Dear Mara,

If your TiO₂ cells follow the Weibull law, the power law and the exposure premise below, two ramp rates give the voltage exponent m. The spread of the forming voltages then gives the Weibull slope b of the forming times at constant voltage, and the scale V63 of the forming voltages at a known ramp rate gives the time scale t₀. Here is the argument as a worked problem, for a model batch whose readings are set for the purpose.

PROBLEM

Identical, independent TiO₂ cells are formed under a voltage V = rt across the cell, starting from zero at t = 0. The forming voltages follow a Weibull distribution,

F(V) = 1 − exp[−(V/V63)^β],

so that V63 is the voltage by which a fraction 1 − 1/e has formed. The readings are:

Slow ramp: r₁ = 0.1 V/s, V63 = V₁ = 4.00 V
Fast ramp: r₂ = 10 V/s, V63 = V₂ = 4.60 V
Both ramps: β = 40

At constant voltage the forming times are Weibull with slope b and scale τ(V) = t₀(V/V₀)^(−m), where m > 0 and t₀ is the scale at the reference voltage V₀ = 3.5 V. Find m, b and t₀, and the fraction of fresh cells formed after 10 s at constant V₀.

SOLUTION

1. From constant voltage to ramp

One premise links the two experiments: the voltage history acts through the accumulated exposure

s = ∫ dt/τ(V(t)),

and the unformed fraction is exp(−s^b). At constant voltage s = t/τ, which returns the stated Weibull law. I also take the power law for τ to hold at all voltages used here.

On the ramp, dt = dV/r. Integrating from 0 to V gives

s = [1/(r t₀)] ∫ (V′/V₀)^m dV′ = V^(m+1) / [(m+1) r t₀ V₀^m].

The formed fraction is therefore

F(V) = 1 − exp{−(V/V63)^[b(m+1)]},

with

β = b(m+1),
V63 = [(m+1) r t₀ V₀^m]^(1/(m+1)).

The ramp rate shifts V63 and leaves β unchanged.

2. Exponent m

Dividing the V63 formulas for the two ramps cancels t₀ and V₀:

V₂/V₁ = (r₂/r₁)^(1/(m+1)).

Hence, with natural logarithms,

m + 1 = ln(r₂/r₁) / ln(V₂/V₁)
= ln[(10 V/s)/(0.1 V/s)] / ln[(4.60 V)/(4.00 V)]
= 32.95,

so m = 31.95, a pure number.

3. Slope b

b = β/(m+1) = 40/32.95 = 1.21.

4. Time scale t₀

Solving the V63 formula for t₀ with the slow-ramp data gives

t₀ = {V₁/[(m+1) r₁]} (V₁/V₀)^m
= {(4.00 V)/[32.95 × 0.1 V/s]} × [(4.00 V)/(3.5 V)]^31.95
= (1.21 s) × 71.3
= 86.5 s.

The fast-ramp data give the same t₀, because m was chosen to satisfy both readings.

5. Fraction formed at constant V₀

F = 1 − exp[−(t/t₀)^b]
= 1 − exp{−[(10 s)/(86.5 s)]^1.21}
= 0.0703.

Thus the model batch has m = 32.0, b = 1.21 and t₀ = 86.5 s, and 7.03 % of its cells form within 10 s at 3.5 V.

How much faster do fresh cells of this batch form when the constant voltage is raised? The plot shows the formed fraction against time at V₀ = 3.5 V, V₁ = 4.00 V and V₂ = 4.60 V, with m and b held at the values found from the ramps. The curve keeps its shape on the logarithmic time axis, while its crossing with 1 − 1/e, which marks τ, moves from 86.5 s at V₀ to 1.21 s at V₁ and 0.0140 s at V₂.

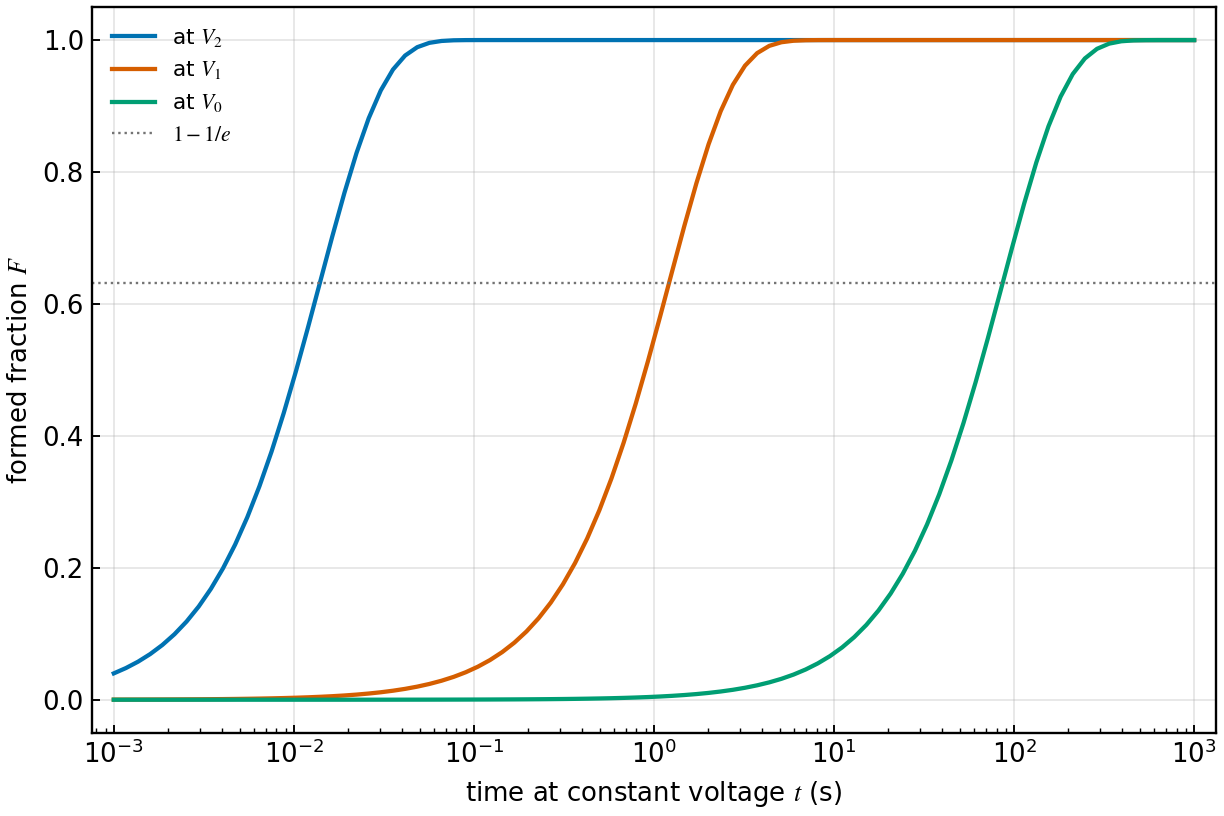

Yours,
Jonas